# End effects and ring closure in an 80-atom Ising chain

## Problem

A row of 80 Co atoms lies along a step of a Pt(997) surface. Model each atom as a two-state moment, $s_i=+1$ or $-1$, coupled to its nearest neighbours in the row. The row is straight, so its first and last atoms have one neighbour each:

$$E_{\text{open}}=-J\sum_{i=1}^{N-1}s_is_{i+1}.$$

A calculation with periodic boundary conditions replaces this row by a ring, in which atom $N$ is also coupled to atom 1:

$$E_{\text{ring}}=E_{\text{open}}-J\,s_Ns_1 .$$

**Data**

| Quantity | Value |
|---|---|
| Number of atoms, $N$ | 80 |
| Coupling, $J$ (assumed model parameter) | 7.5 meV |
| Main temperature, $T$ | 45 K |
| Further temperatures | 20 K and 70 K |
| Free-energy tolerance, $\delta$ | 0.01 meV |

**Conventions and premises.** Each bond is counted once. An aligned pair has energy $-J$ and an opposed pair $+J$, with $J>0$. There is no magnetic field, all bonds are equal, and the row is in thermal equilibrium at $T>0$. The free energy is $F=-k_BT\ln Z$ and contains the coupling energy and the two-state entropy of the moments. Logarithms are natural. Lengths along the row are counted in atomic spacings. The numerical results belong to this model with its assumed $J$.

**Questions**

1. Find the free energy of the open row and split it into a part proportional to $N$ and an end term. Evaluate both at 45 K.
2. Find the free energy of the ring and its deviation from the part proportional to $N$. Evaluate it at 45 K.
3. Find the corresponding corrections to the internal energy, and the entropy of the ends.
4. Repeat the free-energy corrections at 20 K and 70 K, and explain the low-temperature values.
5. At 45 K, how many atoms must a ring have for its total free energy to deviate from the bulk part by at most $\delta$? How does the open row compare?
6. At 45 K, what free energy does it take to cut the open row into four equal, uncoupled segments?

## Solution

Displayed values are rounded; the arithmetic carries the unrounded ones.

### 1. The open row

**Change variables from moments to bonds.** Define

$$b_i=s_is_{i+1},\qquad i=1,\dots,N-1 .$$

Each $b_i$ is $+1$ for an aligned pair and $-1$ for an opposed pair. Given $s_1$ and all the $b_i$, the moments follow one after another from $s_{i+1}=s_ib_i$. The map between $(s_1,\dots,s_N)$ and $(s_1,b_1,\dots,b_{N-1})$ is therefore one-to-one, and the sum over states can be taken over the new variables.

With $K=J/k_BT$, the Boltzmann factor is a product with one factor per bond:

$$Z_{\text{open}}=\sum_{s_1=\pm1}\ \prod_{i=1}^{N-1}\ \sum_{b_i=\pm1}e^{Kb_i}=2\,(2\cosh K)^{N-1}.$$

The leading 2 comes from the free choice of $s_1$. Taking the logarithm gives

$$F_{\text{open}}=-k_BT\left[\ln2+(N-1)\ln(2\cosh K)\right].$$

**Separate the bulk from the ends.** Collect the terms proportional to $N$:

$$F_{\text{open}}=Nf+f_s,\qquad f=-k_BT\ln(2\cosh K),$$

$$f_s=k_BT\left[\ln(2\cosh K)-\ln2\right]=k_BT\ln\cosh K .$$

The term $f_s$ is the total for both ends. It is positive for $K>0$ and does not depend on $N$. The split holds for every $N\ge2$, so two open rows whose lengths differ by one atom differ in free energy by $f$, with no end term left.

**Insert the numbers.** The thermal energy at 45 K is

$$k_BT=(0.086173\ \text{meV/K})(45\ \text{K})=3.878\ \text{meV},$$

and the dimensionless coupling is

$$K=\frac{J}{k_BT}=1.934.$$

This gives:

- bulk free energy per atom: $f$ = -7.5802 meV
- bulk part: $Nf$ = -606.416 meV
- end term: $f_s$ = 4.892 meV
- total: $F_{\text{open}}$ = -601.523 meV

Dividing the total by $N$ gives a value per atom that lies above $f$ by $f_s/N$ = 0.0612 meV.

### 2. The ring

**Find the correlation between the ends first.** In the open row the bonds are statistically independent, and each has the mean

$$\langle b_i\rangle=\frac{e^K-e^{-K}}{e^K+e^{-K}}=\tanh K\equiv t .$$

The product of all $N-1$ bonds is $s_1s_N$, because every inner moment occurs twice and $s_i^2=1$. Hence

$$\langle s_1s_N\rangle_{\text{open}}=t^{N-1}.$$

The same argument for two atoms $r$ spacings apart gives

$$\langle s_is_{i+r}\rangle_{\text{open}}=t^r=e^{-r/\xi},\qquad \xi=-\frac{1}{\ln\tanh K}.$$

Since $0<t<1$, the correlation length $\xi$ is positive.

**Close the ring.** Take $N\ge3$, so that the closing bond joins a pair that had no bond before. This bond multiplies each Boltzmann factor of the open row by $e^{Ks_Ns_1}$. Therefore

$$Z_{\text{ring}}=Z_{\text{open}}\left\langle e^{Ks_Ns_1}\right\rangle_{\text{open}}.$$

The product $s_Ns_1$ is $\pm1$, so $e^{Ks_Ns_1}=\cosh K+s_Ns_1\sinh K$. With the end-to-end correlation,

$$\left\langle e^{Ks_Ns_1}\right\rangle_{\text{open}}=\cosh K+t^{N-1}\sinh K=\cosh K\,(1+t^N).$$

Combining the factors gives

$$Z_{\text{ring}}=2(2\cosh K)^{N-1}\cosh K\,(1+t^N)=(2\cosh K)^N(1+t^N),$$

$$F_{\text{ring}}=Nf+\Delta F_{\text{ring}},\qquad \Delta F_{\text{ring}}=-k_BT\ln\left(1+e^{-N/\xi}\right).$$

The factor $\cosh K$ from the closing bond has cancelled the end term. What remains is the correlation that passes once around the ring.

**Find the decay for long rings.** Write $y=e^{-N/\xi}$. For $0\le u\le y$ we have $1-u\le1/(1+u)\le1$. Integrating from 0 to $y$ gives

$$y-\frac{y^2}{2}\le\ln(1+y)\le y .$$

For $N\gg\xi$ the correction thus approaches $-k_BT\,e^{-N/\xi}$, with a relative error of at most $y/2$ in terms of the leading form.

**Insert the numbers.** At 45 K:

- $t=\tanh K$ = 0.95906
- $\xi$ = 23.9 spacings
- $N/\xi$ = 3.34
- $e^{-N/\xi}$ = 0.0353
- $\Delta F_{\text{ring}}$ = −0.135 meV
- leading form $-k_BTe^{-N/\xi}$ = −0.137 meV
- total: $F_{\text{ring}}$ = -606.550 meV

The ring deviates from $Nf$ downwards and the open row upwards. The magnitude of the ring's deviation is 0.0275 times that of the open row.

### 3. Energy and entropy

**Open row.** With $\beta=1/k_BT$, the internal energy is $U=-\partial\ln Z/\partial\beta$. Applied to $Z_{\text{open}}$, this gives

$$U_{\text{open}}=-(N-1)J\tanh K=-NJt+Jt .$$

The bulk part is $-NJt$, and the end term is $U_s=Jt$. This is minus the mean energy $-Jt$ of one open-row bond, since the open row has $N-1$ bonds and the bulk part counts $N$. At 45 K,

$$U_s=(7.5\ \text{meV})(0.95906)=7.193\ \text{meV}.$$

The end entropy follows from $f_s=U_s-TS_s$:

$$S_s=\frac{U_s-f_s}{T}=k_B\left(K\tanh K-\ln\cosh K\right).$$

Its value is 0.593 $k_B$. The ends raise the energy and the entropy, and the entropy makes $f_s$ smaller than $U_s$.

**Ring.** From $dt/d\beta=J(1-t^2)$,

$$\Delta U_{\text{ring}}=-\frac{\partial}{\partial\beta}\ln(1+t^N)=-NJ\,\frac{(1-t^2)\,t^{N-1}}{1+t^N}.$$

The derivative of $t^N$ has brought down a factor $N$. For long rings the energy correction therefore decays as $N e^{-N/\xi}$, while the free-energy correction decays as $e^{-N/\xi}$.

At 45 K the energy correction is −1.71 meV. This is 12.7 times the free-energy correction. A ring that is long enough for a free energy need not be long enough for an energy, as question 5 confirms with numbers.

### 4. Three temperatures

The same formulas give:

| $T$ (K) | $K$ | $\xi$ (spacings) | $N/\xi$ | $f_s$ (meV) | $\Delta F_{\text{ring}}$ (meV) |
|---:|---:|---:|---:|---:|---:|
| 20 | 4.35 | 3010 | 0.0266 | 6.31 | −1.17 |
| 45 | 1.93 | 23.9 | 3.34 | 4.89 | −0.135 |
| 70 | 1.24 | 6.00 | 13.3 | 3.80 | −9.70 × 10⁻⁶ |

At 20 K the correlation length exceeds the length of the row. At the two higher temperatures it is shorter than the row.

**Low-temperature value for the open row.** Use $\cosh K=\tfrac12e^K(1+e^{-2K})$ to write

$$f_s=J-k_BT\ln2+k_BT\ln\left(1+e^{-2K}\right).$$

At 20 K the last term is 2.86 × 10⁻⁴ meV. The first two terms have a direct meaning. The open row has $N-1$ bonds and two ground states, all moments up or all down. Its free energy for $T\to0$ therefore approaches $-(N-1)J-k_BT\ln2$. The bulk part approaches $-NJ$, and the difference is $J-k_BT\ln2$.

**Low-temperature value for the ring.** At fixed $N$, cooling sends $t^N$ to 1, so that

$$\frac{\Delta F_{\text{ring}}}{k_BT}\to-\ln2 .$$

The ring also has two ground states, now with $N$ satisfied bonds. At 20 K the limiting form $-k_BT\ln2$ is −1.19 meV, to be compared with the table's −1.17 meV.

**The order of the limits.** At fixed $T>0$, letting $N\to\infty$ sends $t^N$ to 0 and $\Delta F_{\text{ring}}/k_BT$ to 0. Cooling first gives $-\ln2$ instead. The ratio $N/\xi$ decides which case applies. The free energy per atom has the same limit for both boundaries, because $f_s/N$ and $\Delta F_{\text{ring}}/N$ vanish as $N\to\infty$ at fixed $T$.

### 5. Length needed for a given tolerance

**Ring, total free energy.** The condition $|\Delta F_{\text{ring}}|\le\delta$ reads

$$k_BT\ln\left(1+e^{-N/\xi}\right)\le\delta .$$

Divide by $k_BT$, take the exponential and solve for $N$:

$$N\ge\xi\,\ln\frac{1}{e^{\delta/k_BT}-1}.$$

With $\delta/k_BT$ = (0.01 meV)/(3.878 meV) = 0.00258, the right-hand side is 142.6. The smallest ring has **143 atoms**.

At this length the energy correction still has the magnitude 0.227 meV, which is larger than $\delta$. A tolerance on $U$ must be checked with $\Delta U_{\text{ring}}$ itself.

**Open row, total free energy.** The end term $f_s$ = 4.892 meV exceeds $\delta$ and does not change with $N$. No open row meets the condition at this temperature.

The ring's free-energy correction falls below the tolerance $\delta$ at a smaller $N$ than its energy correction does. The plot shows the magnitudes of both against the number of atoms, for $T$ = 45 K and $J$ = 7.5 meV, with $\delta$ = 0.01 meV as a horizontal line. The end term $f_s$ of the open row stays level above this line at every length.

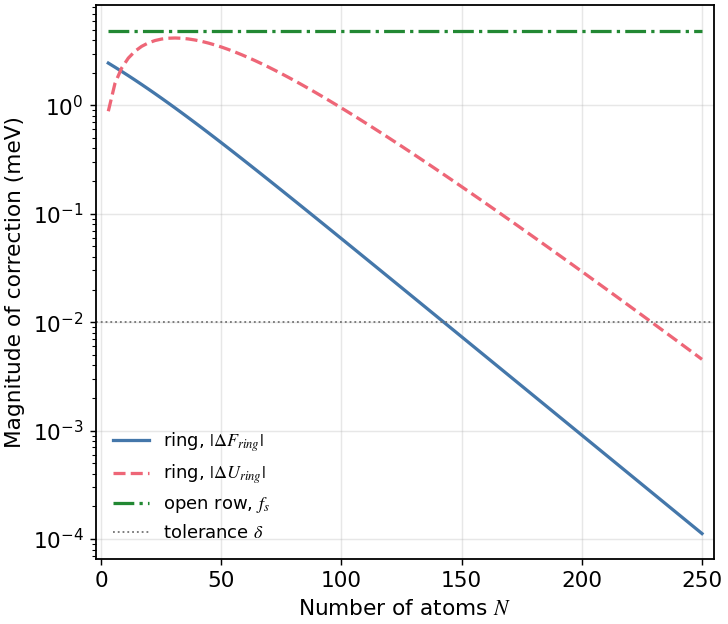

**Open row, free energy per atom.** If $\delta$ is instead the tolerance for $F/N$, the condition becomes $f_s/N\le\delta$, or

$$N\ge\frac{f_s}{\delta}=\frac{4.892\ \text{meV}}{0.01\ \text{meV}}.$$

The smallest open row has 490 atoms. The ring of 80 atoms meets this per-atom condition already, with a deviation of magnitude 0.00168 meV.

### 6. Cutting the row

Four uncoupled segments of 20 atoms each have the free energy

$$4\left(\frac N4f+f_s\right)=Nf+4f_s .$$

The uncut row has $Nf+f_s$. The bulk part cancels, and the free energy needed at constant temperature is

$$\Delta F_{\text{cut}}=3f_s=3\,(4.892\ \text{meV})=14.68\ \text{meV}.$$

Each cut costs $f_s$. The positions of the cuts do not enter, because the bonds of an open row are independent.

Opening the ring of 80 atoms is different. That first cut costs

$$F_{\text{open}}-F_{\text{ring}}=f_s+k_BT\ln\left(1+e^{-N/\xi}\right),$$

which is 5.027 meV. The extra term is $-\Delta F_{\text{ring}}$, the cost of removing the correlation around the closed path.

## Results at 45 K

| Quantity | Formula | Value |
|---|---|---:|
| Bulk part | $-Nk_BT\ln(2\cosh K)$ | -606.416 meV |
| End term, both ends | $k_BT\ln\cosh K$ | 4.892 meV |
| Ring correction | $-k_BT\ln(1+\tanh^NK)$ | -0.135 meV |
| Correlation length | $-1/\ln\tanh K$ | 23.9 spacings |
| Smallest ring for total tolerance $\delta$ | $\xi\ln[1/(e^{\delta/k_BT}-1)]$, rounded up | 143 atoms |
| Three cuts in the open row | $3k_BT\ln\cosh K$ | 14.68 meV |